# Cycles to onset of tin recrystallisation

**Claim.** A tin grain stores a fraction $x$ of the hysteresis energy density $W$ in each cycle, without recovery. A pinned circular patch of its boundary has radius (half-width) $R$ and energy $g$ per area. The patch loses its last equilibrium shape when the cycle count passes

$$N^*=\frac{2g}{R\,x\,W}.$$

The derivation has three parts: energy stored per cycle, energy needed by the bulge, and the work $W$ for a solder ball under thermal cycling.

## 1. Premises and conventions

Two grains, A and B, meet at a flat boundary. A bulges into B.

- **P1, storage.** B starts with no stored energy. Each cycle adds the same energy density $xW$ throughout B, with $0<x\le 1$. Nothing is lost between cycles. Stored energy is counted as free energy.
- **P2, clean grain.** A carries no stored energy, and neither does the volume that A takes over from B.
- **P3, boundary.** The energy $g$ per area is the same for all boundary orientations and does not change with temperature.
- **P4, pinning.** The mobile patch is a disc of radius $R$. Its rim is fixed, and the boundary outside the rim stays in place. B extends beyond every bulge considered.
- **P5, mechanics.** A and B have the same elastic constants and carry the same stress. Moving the boundary then leaves the elastic energy unchanged and does no external work.
- **P6, kinetics.** The boundary reaches its equilibrium shape within a cycle if one can be reached downhill in energy. Thermal jumps over an energy barrier are left out of the count.

Conventions: $W$ is work per volume in one full cycle, $\gamma$ is engineering shear strain, $\tau$ is shear stress, and $h$ is the height of the bulge above the original plane. Onset means the loss of every equilibrium shape of the patch.

## 2. Energy stored after $N$ cycles

In a steady cycle, stress, strain and temperature return to their starting values. The elastic and thermal parts of the internal energy return with them. The first law per volume then reads

$$W=q+\Delta E ,$$

where $q$ is the net heat given off and $\Delta E$ is the energy left in defects. By definition $x=\Delta E/W$, so $q=(1-x)W$.

By P1 the contributions add:

$$E_N=\sum_{n=1}^{N}xW=N\,x\,W. \tag{1}$$

## 3. Shape of the bulge

Let the bulge enclose a volume $V$ above the disc. Its equilibrium shape has the least area for that $V$.

This shape is a spherical cap. To see it, choose the sphere whose cap over the disc has volume $V$, and close the surface below the disc with the rest of that sphere. Replacing the cap by another surface with the same rim and the same $V$ leaves the total enclosed volume unchanged. By the isoperimetric theorem the total area cannot fall below that of the sphere. The lower part is common to both, so the cap has the least area.

**Radius.** The sphere's centre lies a distance $|r-h|$ from the disc plane. Pythagoras gives $r^2=R^2+(r-h)^2$, hence

$$r=\frac{R^2+h^2}{2h}. \tag{2}$$

**Area.** A spherical cap has area $2\pi r h$. With (2),

$$A=\pi(R^2+h^2). \tag{3}$$

**Volume.** At depth $z$ below the top, the cross-section has area $\pi(2rz-z^2)$. Therefore

$$V=\int_0^h\pi(2rz-z^2)\,dz=\pi\left(rh^2-\frac{h^3}{3}\right)=\frac{\pi h}{6}(3R^2+h^2). \tag{4}$$

At $h=0$ the area is $\pi R^2$ and the volume is zero, as the flat patch requires. At $h=R$ the cap is a hemisphere with $r=R$.

## 4. Energy balance of the bulge

Growth to height $h$ creates the boundary area $A-\pi R^2$ and removes the stored energy $EV$. By P2, P3 and P5 the free energy relative to the flat patch is

$$F(h)=g(A-\pi R^2)-EV=\pi g h^2-\frac{\pi E h}{6}(3R^2+h^2). \tag{5}$$

Its derivative is

$$F'(h)=2\pi g h-\frac{\pi E}{2}(R^2+h^2)
=\frac{\pi}{2}(R^2+h^2)\left[\frac{4gh}{R^2+h^2}-E\right]. \tag{6}$$

The prefactor is positive. The bulge therefore lowers its energy by growing when

$$E>p(h),\qquad p(h)=\frac{4gh}{R^2+h^2}=\frac{2g}{r}. \tag{7}$$

Here $p$ is the capillary pressure of a spherical boundary. It equals $g\,dA/dV$, the boundary energy paid per swept volume.

## 5. The hemisphere sets the threshold

Compare $p(h)$ with $2g/R$:

$$\frac{2g}{R}-p(h)=\frac{2g\,(h-R)^2}{R\,(R^2+h^2)}\ge 0. \tag{8}$$

Equality holds at $h=R$. The capillary pressure thus rises from zero at the flat patch to $2g/R$ at the hemisphere, then falls as the sphere becomes larger.

Two cases follow.

**Case $E>2g/R$.** By (7) and (8), $F'(h)<0$ at every height. No equilibrium shape exists, and growth lowers the energy throughout.

**Case $0<E<2g/R$.** Define $r_E=2g/E$, which is larger than $R$. Setting $F'=0$ gives $h^2-2r_Eh+R^2=0$, with roots

$$h_\pm=r_E\pm s,\qquad s=\sqrt{r_E^2-R^2}. \tag{9}$$

The second derivative is $F''(h)=2\pi g-\pi Eh=\pi E(r_E-h)$. It equals $+\pi Es$ at $h_-$ and $-\pi Es$ at $h_+$. The lower root is a minimum, and the upper root is a maximum. A patch that starts flat grows to $h_-$ and stops there.

The threshold is therefore

$$E^*=\frac{2g}{R}. \tag{10}$$

At $E=E^*$ the two roots merge at $h=R$. The minimum disappears at the hemisphere.

## 6. Barrier below the threshold

In factored form, (6) reads $F'(h)=-\tfrac{\pi E}{2}(h-h_-)(h-h_+)$. Put $y=h-r_E$ and integrate from minimum to maximum:

$$B=F(h_+)-F(h_-)=\frac{\pi E}{2}\int_{-s}^{s}(s^2-y^2)\,dy
=\frac{2\pi E}{3}\left(r_E^2-R^2\right)^{3/2}. \tag{11}$$

With $E=2g/r_E$ this becomes $B=\frac{4\pi g}{3r_E}(r_E^2-R^2)^{3/2}$. Its logarithmic derivative is

$$\frac{d\ln B}{dr_E}=\frac{3r_E}{r_E^2-R^2}-\frac{1}{r_E}=\frac{2r_E^2+R^2}{r_E(r_E^2-R^2)}>0 .$$

Each cycle raises $E$ and lowers $r_E$, so the barrier falls with cycling. It reaches zero at $E^*$.

## 7. Cycle count

Insert (1) into (10):

$$N^*xW=\frac{2g}{R}\quad\Longrightarrow\quad
\boxed{N^*=\frac{2g}{R\,x\,W}} \tag{12}$$

Units: $g$ is in J/m², and $RxW$ is in m · J/m³ = J/m². The ratio is a pure number.

$N^*$ need not be whole. The first completed cycle with $E_N>E^*$ has the number

$$N_{\text{on}}=\lfloor N^*\rfloor+1. \tag{13}$$

**Bulge before onset.** From (1) and (10), $r_E/R=E^*/E_N=N^*/N$. The lower root in (9) then gives, for $0<N<N^*$,

$$\frac{h_-}{R}=\frac{N^*}{N}-\sqrt{\left(\frac{N^*}{N}\right)^2-1}. \tag{14}$$

**Storage in both grains.** Relax P2: let A, including the volume it takes over, carry the energy density $Nx_AW$. The energy released per swept volume becomes $N(x-x_A)W$. For $x>x_A$, replace $x$ in (12) by $x-x_A$. For $x=x_A$ the release is zero, and this mechanism gives no onset.

**Shape of the patch.** The factor 2 in (12) belongs to a disc. Take instead a long slot of half-width $R$, whose bulge is a circular arc of half-angle $\theta$. Per unit length, the boundary area and swept volume are

$$\ell=\frac{2R\theta}{\sin\theta},\qquad
S=\frac{R^2(\theta-\sin\theta\cos\theta)}{\sin^2\theta}.$$

Differentiation gives

$$\frac{d\ell}{d\theta}=\frac{2R(\sin\theta-\theta\cos\theta)}{\sin^2\theta},\qquad
\frac{dS}{d\theta}=\frac{2R^2(\sin\theta-\theta\cos\theta)}{\sin^3\theta},$$

so $g\,d\ell/dS=g\sin\theta/R$. The maximum is $g/R$, at the half-cylinder. With the same $g$, $R$, $x$ and $W$, the slot needs half as many cycles as the disc.

## 8. Hysteresis energy of a corner ball

Equation (12) needs $W$. A simple model of the ball supplies it.

- **P7, geometry.** Package and board expand freely in their planes and do not bend. Their expansion coefficients differ by $\Delta\alpha$. The ball has height $H$, sits at distance $L$ from the point of no relative displacement, and shears uniformly.
- **P8, solder.** The solder is elastic and perfectly plastic, with shear modulus $G$ and yield stress $\tau_y$ in shear. Both are independent of temperature and rate.
- **P9, counting.** Temperature rises and falls monotonically through a range $\Delta T$. Counting starts at a strain extreme of the steady loop.

**Strain range.** The relative displacement changes by $L|\Delta\alpha|\Delta T$ between the temperature extremes. Division by the height gives

$$\Delta\gamma=\frac{L|\Delta\alpha|\Delta T}{H}. \tag{15}$$

For a rectangular array centred on the point of no displacement, $L$ is largest at the corners. The corner ball therefore has the largest strain range.

**Loop.** Measure $\gamma$ from the lower extreme, where $\tau=-\tau_y$. Reversal from $-\tau_y$ to $+\tau_y$ takes the elastic strain $\gamma_e=2\tau_y/G$. Let $\Delta\gamma>\gamma_e$.

On the way up, $\tau=-\tau_y+G\gamma$ until $\gamma=\gamma_e$, then $\tau=\tau_y$. The work is

$$\int_0^{\gamma_e}(-\tau_y+G\gamma)\,d\gamma+\tau_y(\Delta\gamma-\gamma_e)
=0+\tau_y(\Delta\gamma-\gamma_e).$$

The first integral vanishes because $-\tau_y\gamma_e+\tfrac12G\gamma_e^2=0$. The way down is the same path with the signs of stress and strain increment reversed, so it costs the same work. In total,

$$W=2\tau_y\left(\Delta\gamma-\frac{2\tau_y}{G}\right). \tag{16}$$

Holding the temperature constant at an extreme adds no work, because P8 excludes rate effects.

**Combined result.** Equations (12), (15) and (16) give

$$N^*=\frac{g}{R\,x\,\tau_y\left(L|\Delta\alpha|\Delta T/H-2\tau_y/G\right)}. \tag{17}$$

The sensitivity to the temperature range, with the other parameters fixed, is

$$\frac{\partial\ln N^*}{\partial\ln\Delta T}=-\frac{\Delta\gamma}{\Delta\gamma-\gamma_e}. \tag{18}$$

Its magnitude exceeds 1 because part of the strain range is elastic.

## 9. Illustration: SnAgCu corner ball

The ball is cycled between 0 °C and 100 °C. All entries in the table are assumed parameters of a model ball, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| distance $L$ | 8 mm |
| ball height $H$ | 0.3 mm |
| expansion mismatch $\lvert\Delta\alpha\rvert$ | 8 × 10⁻⁶ K⁻¹ |
| yield stress in shear $\tau_y$ | 15 MPa |
| shear modulus $G$ | 15 GPa |
| stored fraction $x$ | 0.001 |
| boundary energy $g$ | 0.2 J/m² |
| patch radius $R$ | 4 µm |

**Work per cycle.** Equation (15) gives $\Delta\gamma=$ 0.0213. The elastic part is $\gamma_e=$ 0.00200, which is smaller, so the ball yields in both directions. Equation (16) gives $W=$ 5.80 × 10⁵ J/m³.

**Storage and threshold.** Each cycle stores $xW=$ 580 J/m³. The hemisphere requires $E^*=2g/R=$ 1.00 × 10⁵ J/m³.

**Onset.** The ratio is $N^*=$ 172.4. The first completed cycle beyond the threshold is number 173.

**Before onset.** After 100 cycles, (14) gives a stable bulge of height 1.28 µm. One cycle before $N_{\text{on}}$, the barrier (11) is 8.68 × 10⁵ times $k_BT$ at the upper temperature. Earlier cycles have higher barriers, by Section 6.

The plot below shows the capillary pressure $p(h)$ for $g=$ 0.2 J/m² and $R=$ 4 µm, with the stored energy density after 100 cycles and the threshold $E^*$ as horizontal lines. The lower line crosses the curve twice, first at the stable bulge and then at the top of the barrier. The threshold line only touches the curve at its maximum, the hemisphere $h=R$, and above it no equilibrium shape is left.

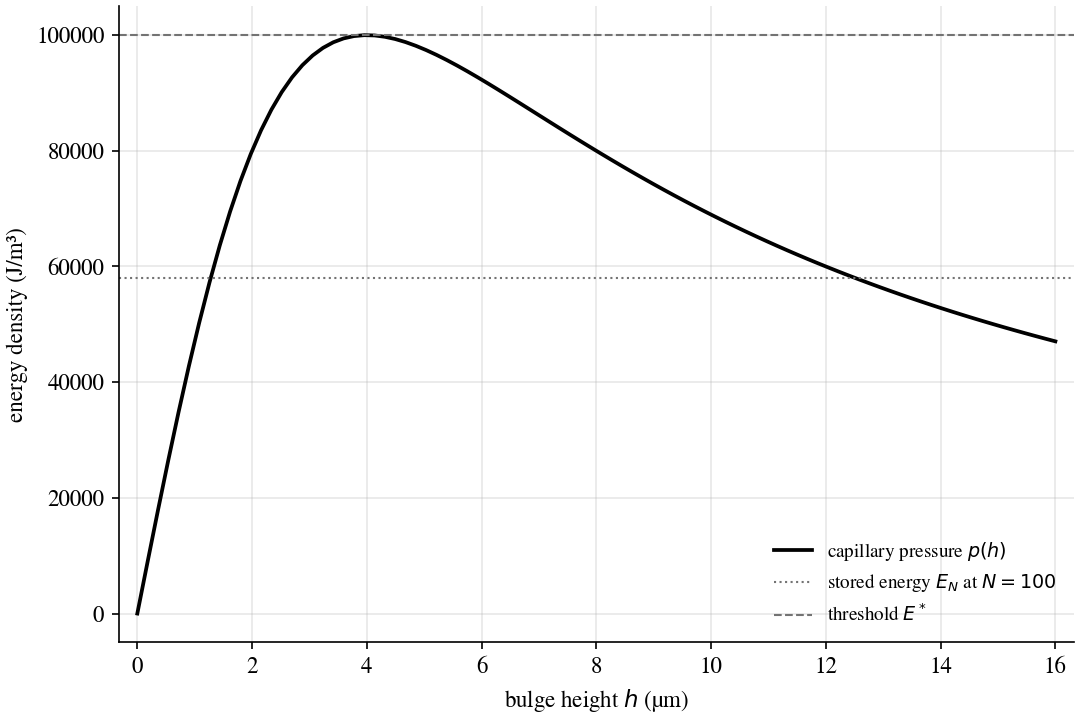

**Sensitivity.** Equation (18) gives a local exponent of −1.10. A small relative increase in $\Delta T$ shortens the count by that factor times the increase.

For this model ball, tin recrystallisation starts at cycle 173.